\section{Breakdown strength and permittivity in the thermochemical model}

Throughout this section $k$ is the relative permittivity, $k_{\mathrm B}$ is the Boltzmann constant, $e$ is the elementary charge, and $E$ is the magnitude of the macroscopic field in the film. Fields are given in V/nm, with $1\ \mathrm{V/nm}=10\ \mathrm{MV/cm}$. All equations are in SI form.

\subsection*{Problem}

A SiO$_2$ film has relative permittivity $k_{\mathrm{ox}}=3.9$ and thickness $t_{\mathrm{ox}}=5$ nm. Its temperature is $T=400$ K. The voltage across the film is either $V_1=3$ V or $V_2=3.5$ V, and the field is uniform.

Failure is described by a model in which weak bonds break by thermal activation. The activation enthalpy at zero field is assumed to be $\Delta H_0=1.5$ eV. When a bond moves from its initial state to the transition state, its dipole moment along the field grows by $p_0$. This moment is assumed to be $p_0=e d_0$ with $d_0=0.7$ nm. The length $d_0$ expresses the size of the moment in units of $e$. The numerical results below are those of the model with these two assumed parameters.

\begin{enumerate}
\item[(a)] Derive the field $E_{\mathrm{bd}}$ at which the activation barrier vanishes. Evaluate it, and the corresponding voltage, for the film.
\item[(b)] Derive the field acceleration parameter $\gamma=-\partial\ln t_{\mathrm F}/\partial E$, where $t_{\mathrm F}$ is the time to failure at constant field and temperature. Evaluate $\gamma$ and the product $\gamma E_{\mathrm{bd}}$.
\item[(c)] Find the activation enthalpy that remains at $V_1$, the factor by which the lifetime falls when the voltage is raised from $V_1$ to $V_2$, and the voltage increase that costs one decade of lifetime.
\item[(d)] Three hypothetical dielectrics have $k=8$, $20$ and $80$, with the same $\Delta H_0$ and $p_0$ as the SiO$_2$ film. Tabulate $E_{\mathrm{bd}}$, $\gamma$ and $kE_{\mathrm{bd}}$. Find the limit of $kE_{\mathrm{bd}}$ for large $k$, and the permittivity at which $kE_{\mathrm{bd}}$ reaches the fraction $0.9$ of this limit.
\item[(e)] The SiO$_2$ film is replaced by the dielectric with $k=20$ at equal capacitance per area. Compare the breakdown voltages, and compare the lifetimes at $V_1$.
\end{enumerate}

\subsection*{Premises}

The film is a linear, isotropic and uniformly polarised dielectric. The field that acts on a bond is the Lorentz local field. Each weak bond has the same $\Delta H_0$ and the same $p_0$, and both are independent of field and temperature. Broken bonds do not re-form, and the film fails when a fixed fraction $f_{\mathrm c}$ of the weak bonds is broken. The attempt frequency $\nu$ and the permittivity are also independent of field and temperature. The breakdown strength is defined as the field at which the barrier vanishes, so the kinetic formulas are used for $0\le E\le E_{\mathrm{bd}}$.

\subsection*{Solution}

\paragraph{The local field.}
Let the macroscopic field and the polarisation $P$ point along $z$. Draw a sphere of radius $a$ around the bond, large compared with the distance between neighbouring dipoles and small compared with the film thickness. The dipoles outside the sphere are treated as a continuum. Their field is that of the bound charge on the outer faces of the film and on the wall of the spherical cavity. The face charge together with the free charge on the electrodes produces the macroscopic field $E$. The cavity wall remains to be evaluated.

At polar angle $\theta$ the normal that points out of the dielectric is directed towards the centre of the sphere. The bound surface charge density is therefore $-P\cos\theta$. A surface element $\mathrm dS$ at this angle contributes to the $z$ component of the field at the centre the amount
\begin{equation}
\mathrm dE_z=\frac{(-P\cos\theta)(-\cos\theta)}{4\pi\varepsilon_0a^2}\,\mathrm dS .
\end{equation}
With $\mathrm dS=2\pi a^2\sin\theta\,\mathrm d\theta$, integration gives
\begin{equation}
E_{\mathrm{wall}}=\frac{P}{2\varepsilon_0}\int_0^{\pi}\cos^2\theta\,\sin\theta\,\mathrm d\theta
=\frac{P}{3\varepsilon_0}.
\end{equation}
The radius has cancelled.

The dipoles inside the sphere are parallel to $z$. A dipole at distance $r$ and polar angle $\theta$ contributes a $z$ component proportional to $(3\cos^2\theta-1)/r^3$. For an isotropic distribution of neighbours the mean of $\cos^2\theta$ is $1/3$, and the mean contribution is zero. This isotropic average is the premise used for the film. The local field is then $E+P/(3\varepsilon_0)$. Inserting the linear relation $P=\varepsilon_0(k-1)E$ yields
\begin{equation}
E_{\mathrm{loc}}=\left(1+\frac{k-1}{3}\right)E=\frac{k+2}{3}\,E .
\label{eq:local}
\end{equation}

\paragraph{The barrier.}
A dipole of moment component $p$ along the local field has the energy $-pE_{\mathrm{loc}}$. Let $p_{\mathrm i}$ be the component in the initial state and $p_{\mathrm i}+p_0$ the component in the transition state. The field shifts the initial state by $-p_{\mathrm i}E_{\mathrm{loc}}$ and the transition state by $-(p_{\mathrm i}+p_0)E_{\mathrm{loc}}$. The barrier is the difference between the two levels, so $p_{\mathrm i}$ drops out:
\begin{equation}
\Delta H(E)=\Delta H_0-p_0E_{\mathrm{loc}}
=\Delta H_0-\frac{p_0(k+2)}{3}\,E .
\label{eq:barrier}
\end{equation}
The macroscopic field thus acts on an effective moment
\begin{equation}
p_{\mathrm{eff}}=\frac{p_0(k+2)}{3}.
\end{equation}
For the SiO$_2$ film this is
\begin{equation}
p_{\mathrm{eff}}=\frac{(0.7\ e\,\mathrm{nm})(3.9+2)}{3}=1.38\ e\,\mathrm{nm}.
\end{equation}

\paragraph{(a) Breakdown strength.}
Setting $\Delta H(E_{\mathrm{bd}})=0$ in Eq.~\eqref{eq:barrier} gives
\begin{equation}
\boxed{E_{\mathrm{bd}}=\frac{3\,\Delta H_0}{p_0(k+2)}}
\label{eq:ebd}
\end{equation}
Since $1\ \mathrm{eV}/(e\,\mathrm{nm})=1\ \mathrm{V/nm}$, the data give
\begin{equation}
E_{\mathrm{bd}}=\frac{3\,(1.5\ \mathrm{eV})}{(0.7\ e\,\mathrm{nm})(3.9+2)}
=1.09\ \mathrm{V/nm}.
\end{equation}
The voltage at which the barrier vanishes is
\begin{equation}
V_{\mathrm{bd}}=E_{\mathrm{bd}}t_{\mathrm{ox}}
=(1.09\ \mathrm{V/nm})(5\ \mathrm{nm})
=5.45\ \mathrm V .
\end{equation}
By Eqs.~\eqref{eq:local} and \eqref{eq:ebd} the local field at this point is
\begin{equation}
E_{\mathrm{loc,bd}}=\frac{\Delta H_0}{p_0}=2.14\ \mathrm{V/nm}.
\end{equation}
It does not contain $k$. The permittivity enters the breakdown strength through the ratio of the local to the macroscopic field: a larger $k$ lets a smaller macroscopic field produce the same critical local field.

\paragraph{(b) Field acceleration.}
Let $N$ be the number of unbroken weak bonds. The rate equation is
\begin{equation}
\frac{\mathrm dN}{\mathrm dt}=-\nu\,N\exp\left[-\frac{\Delta H(E)}{k_{\mathrm B}T}\right].
\end{equation}
At constant field and temperature the rate coefficient is constant. Separation of variables, from $N=N_0$ at $t=0$ to $N=(1-f_{\mathrm c})N_0$ at failure, gives
\begin{equation}
t_{\mathrm F}=t_{\mathrm c}\exp\left[\frac{\Delta H(E)}{k_{\mathrm B}T}\right],
\qquad
t_{\mathrm c}=\frac1\nu\ln\frac{1}{1-f_{\mathrm c}} .
\label{eq:tf}
\end{equation}
The time $t_{\mathrm c}$ depends on neither field nor temperature under the stated premises. Differentiating the logarithm of $t_{\mathrm F}$ with respect to $E$ yields
\begin{equation}
\gamma=-\frac{\partial\ln t_{\mathrm F}}{\partial E}
=\frac{p_0(k+2)}{3k_{\mathrm B}T}.
\label{eq:gamma}
\end{equation}
The thermal energy at 400 K is $k_{\mathrm B}T=0.03447$ eV, and therefore
\begin{equation}
\gamma=\frac{1.38\ e\,\mathrm{nm}}{0.03447\ \mathrm{eV}}
=39.9\ \mathrm{nm/V}.
\end{equation}
Multiplication of Eqs.~\eqref{eq:ebd} and \eqref{eq:gamma} cancels both $p_0$ and $k+2$:
\begin{equation}
\boxed{\gamma E_{\mathrm{bd}}=\frac{\Delta H_0}{k_{\mathrm B}T}}
\label{eq:product}
\end{equation}
For the present data the product is
\begin{equation}
\gamma E_{\mathrm{bd}}=\frac{1.5\ \mathrm{eV}}{0.03447\ \mathrm{eV}}=43.5.
\end{equation}
Equation~\eqref{eq:tf} can now be written in terms of these two quantities:
\begin{equation}
t_{\mathrm F}=t_{\mathrm c}\exp[\gamma(E_{\mathrm{bd}}-E)].
\end{equation}
At $E=E_{\mathrm{bd}}$ the lifetime equals $t_{\mathrm c}$. At zero field it is larger by the factor $\exp[\Delta H_0/(k_{\mathrm B}T)]$, which is the same for every $k$ when $\Delta H_0$ and $T$ are fixed. A larger $k$ compresses this fixed drop in $\ln t_{\mathrm F}$ into a shorter field interval. This is why the strength falls and the field acceleration rises together.

Equations~\eqref{eq:gamma} and \eqref{eq:product} can also be inverted. If $\gamma$ and $E_{\mathrm{bd}}$ are known at one temperature, the model parameters follow as
\begin{equation}
\Delta H_0=k_{\mathrm B}T\,\gamma E_{\mathrm{bd}},
\qquad
p_0=\frac{3k_{\mathrm B}T\,\gamma}{k+2}.
\end{equation}
The first relation needs no value of the permittivity; the second does.

\paragraph{(c) Lifetime at the two voltages.}
The fields are
\begin{equation}
E_1=\frac{V_1}{t_{\mathrm{ox}}}=0.600\ \mathrm{V/nm},
\qquad
E_2=\frac{V_2}{t_{\mathrm{ox}}}=0.700\ \mathrm{V/nm}.
\end{equation}
Both lie below $E_{\mathrm{bd}}$, so the barrier is positive in each case. Combining Eqs.~\eqref{eq:barrier} and \eqref{eq:ebd} gives
\begin{equation}
\Delta H(E)=\Delta H_0\left(1-\frac{E}{E_{\mathrm{bd}}}\right).
\end{equation}
At $V_1$ the remaining activation enthalpy is
\begin{equation}
\Delta H(E_1)=(1.5\ \mathrm{eV})
\left(1-\frac{0.600\ \mathrm{V/nm}}{1.09\ \mathrm{V/nm}}\right)
=0.674\ \mathrm{eV}.
\end{equation}
This is also the slope $\partial\ln t_{\mathrm F}/\partial(1/k_{\mathrm B}T)$ at fixed field. An Arrhenius plot at constant $E_1$ therefore yields $\Delta H(E_1)$, from which $\Delta H_0$ is recovered by adding $p_{\mathrm{eff}}E_1$.

In the ratio of the two lifetimes the unknown time $t_{\mathrm c}$ cancels:
\begin{equation}
\frac{t_{\mathrm F}(V_1)}{t_{\mathrm F}(V_2)}
=\exp[\gamma(E_2-E_1)]
=\exp\left[(39.9\ \mathrm{nm/V})(0.100\ \mathrm{V/nm})\right]
=54.3.
\end{equation}
The lifetime falls by this factor when the voltage rises from 3 V to 3.5 V. One decade of lifetime corresponds to $\gamma\,\Delta V/t_{\mathrm{ox}}=\ln 10$, hence
\begin{equation}
\Delta V_{10}=\frac{t_{\mathrm{ox}}\ln 10}{\gamma}
=\frac{(5\ \mathrm{nm})\ln 10}{39.9\ \mathrm{nm/V}}
=0.288\ \mathrm V .
\end{equation}

\paragraph{(d) Dependence on permittivity.}
With $\Delta H_0$, $p_0$ and $T$ held fixed, the derivatives are
\begin{align}
\frac{\partial E_{\mathrm{bd}}}{\partial k}&=-\frac{3\,\Delta H_0}{p_0(k+2)^2}<0,\\
\frac{\partial\gamma}{\partial k}&=\frac{p_0}{3k_{\mathrm B}T}>0,\\
\frac{\partial(kE_{\mathrm{bd}})}{\partial k}&=\frac{6\,\Delta H_0}{p_0(k+2)^2}>0 .
\end{align}
The breakdown strength falls, the field acceleration rises linearly, and the product $kE_{\mathrm{bd}}$ rises with a slope that tends to zero. Its limit follows from
\begin{equation}
kE_{\mathrm{bd}}=\frac{3\,\Delta H_0}{p_0}\,\frac{k}{k+2}
\;\longrightarrow\;\frac{3\,\Delta H_0}{p_0}
\qquad(k\to\infty).
\label{eq:limit}
\end{equation}
For the assumed parameters the limit is 6.43 V/nm. The values at 400 K are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $E_{\mathrm{bd}}$ (V/nm) & $\gamma$ (nm/V) & $kE_{\mathrm{bd}}$ (V/nm)\\
\hline
3.9 & 1.09 & 39.9 & 4.25\\
8 & 0.643 & 67.7 & 5.14\\
20 & 0.292 & 149 & 5.84\\
80 & 0.0784 & 555 & 6.27\\
\hline
\end{tabular}
\end{center}

In every row the product of the second and third columns is $\Delta H_0/(k_{\mathrm B}T)$, apart from the rounding of the printed entries.

The breakdown strength $E_{\mathrm{bd}}$ falls as $k$ increases, whereas the product $kE_{\mathrm{bd}}$ rises and levels off towards its limit $3\,\Delta H_0/p_0$. Both are plotted against $k$ on logarithmic axes, with $\Delta H_0=1.5$ eV and $d_0=0.7$ nm held fixed.

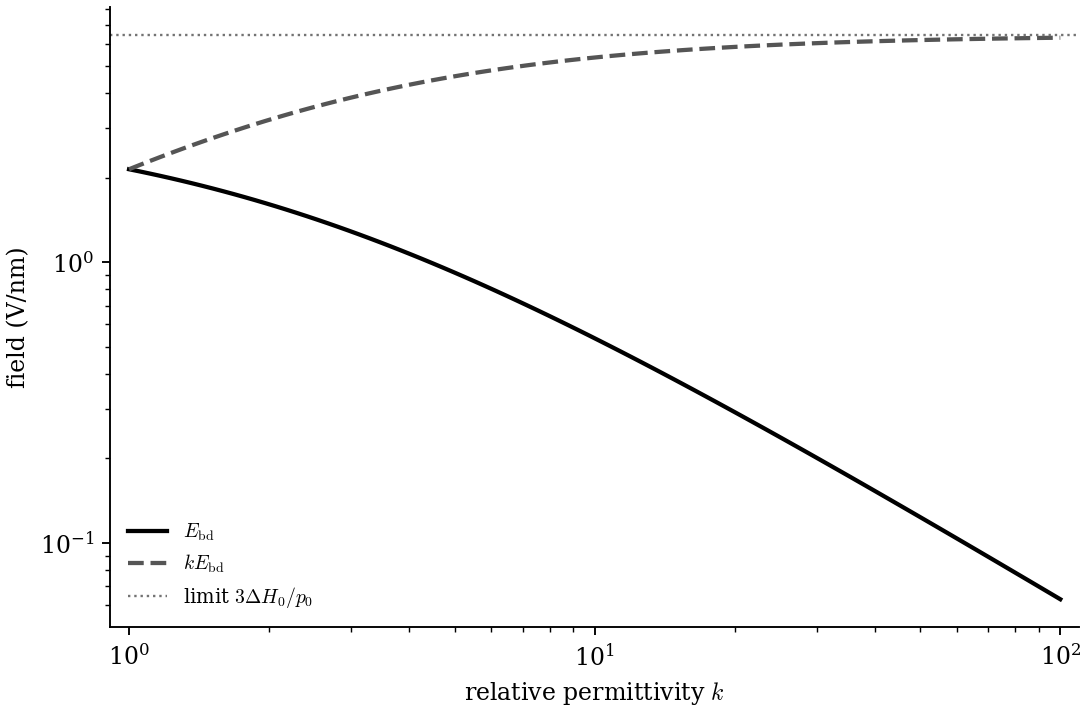

If $kE_{\mathrm{bd}}$ is to reach a fraction $\eta$ of its limit, Eq.~\eqref{eq:limit} requires $k/(k+2)=\eta$, so that
\begin{equation}
k_\eta=\frac{2\eta}{1-\eta}.
\end{equation}
For $\eta=0.9$ this gives $k_\eta=18$. The SiO$_2$ film has the fraction $k_{\mathrm{ox}}/(k_{\mathrm{ox}}+2)=0.661$.

The product has a direct electrical meaning. The displacement at breakdown is $D_{\mathrm{bd}}=\varepsilon_0kE_{\mathrm{bd}}$, which equals the free charge per area on the electrodes. Saturation of $kE_{\mathrm{bd}}$ thus sets an upper bound on this charge:
\begin{equation}
D_{\mathrm{bd}}<\frac{3\varepsilon_0\,\Delta H_0}{p_0}=0.0569\ \mathrm{C/m^2}.
\end{equation}

\paragraph{(e) Replacement at equal capacitance.}
The capacitance per area is $\varepsilon_0k/t$. A film of permittivity $k$ has the capacitance of the SiO$_2$ film when its thickness is
\begin{equation}
t_k=\frac{k}{k_{\mathrm{ox}}}\,t_{\mathrm{ox}} .
\end{equation}
For $k=20$ this thickness is 25.6 nm. The breakdown voltage becomes
\begin{equation}
V_{\mathrm{bd}}(k)=E_{\mathrm{bd}}(k)\,t_k
=\frac{t_{\mathrm{ox}}}{k_{\mathrm{ox}}}\,kE_{\mathrm{bd}}(k),
\end{equation}
so it is proportional to $kE_{\mathrm{bd}}$ and saturates with it. The dielectric with $k=20$ gives
\begin{equation}
V_{\mathrm{bd}}=(0.292\ \mathrm{V/nm})(25.6\ \mathrm{nm})=7.49\ \mathrm V,
\end{equation}
compared with 5.45 V for SiO$_2$. Although its breakdown strength is lower, its larger thickness more than compensates. The gain is bounded. From Eq.~\eqref{eq:limit},
\begin{equation}
\frac{V_{\mathrm{bd}}(k\to\infty)}{V_{\mathrm{bd}}(k_{\mathrm{ox}})}
=1+\frac{2}{k_{\mathrm{ox}}}=1.51.
\end{equation}

The lifetimes at $V_1$ are compared with equal $\nu$ and $f_{\mathrm c}$ in both films. In the replacement film the macroscopic field is $V_1/t_k$, and the local field is
\begin{equation}
E_{\mathrm{loc}}(k)=\frac{k+2}{3}\,\frac{k_{\mathrm{ox}}V_1}{k\,t_{\mathrm{ox}}}
=\frac{k_{\mathrm{ox}}V_1}{3t_{\mathrm{ox}}}\left(1+\frac2k\right).
\end{equation}
Subtracting this from its value at $k=k_{\mathrm{ox}}$ gives the reduction in local field. Multiplying the reduction by $p_0/(k_{\mathrm B}T)$ gives the change in the logarithm of the lifetime:
\begin{equation}
\ln\frac{t_{\mathrm F}(k)}{t_{\mathrm F}(k_{\mathrm{ox}})}
=\frac{2p_0V_1}{3k_{\mathrm B}T\,t_{\mathrm{ox}}}
\left(1-\frac{k_{\mathrm{ox}}}{k}\right).
\end{equation}
The numerical value is
\begin{equation}
\frac{2\,(0.7\ e\,\mathrm{nm})(3\ \mathrm V)}{3\,(0.03447\ \mathrm{eV})(5\ \mathrm{nm})}
\left(1-\frac{3.9}{20}\right)=6.54,
\end{equation}
which corresponds to a lifetime ratio of 692. The replacement film lives longer at equal voltage and equal capacitance, even though its field acceleration parameter is larger. The reason is the factor $1+2/k$: at fixed charge per area on the electrodes, the local field decreases as $k$ increases.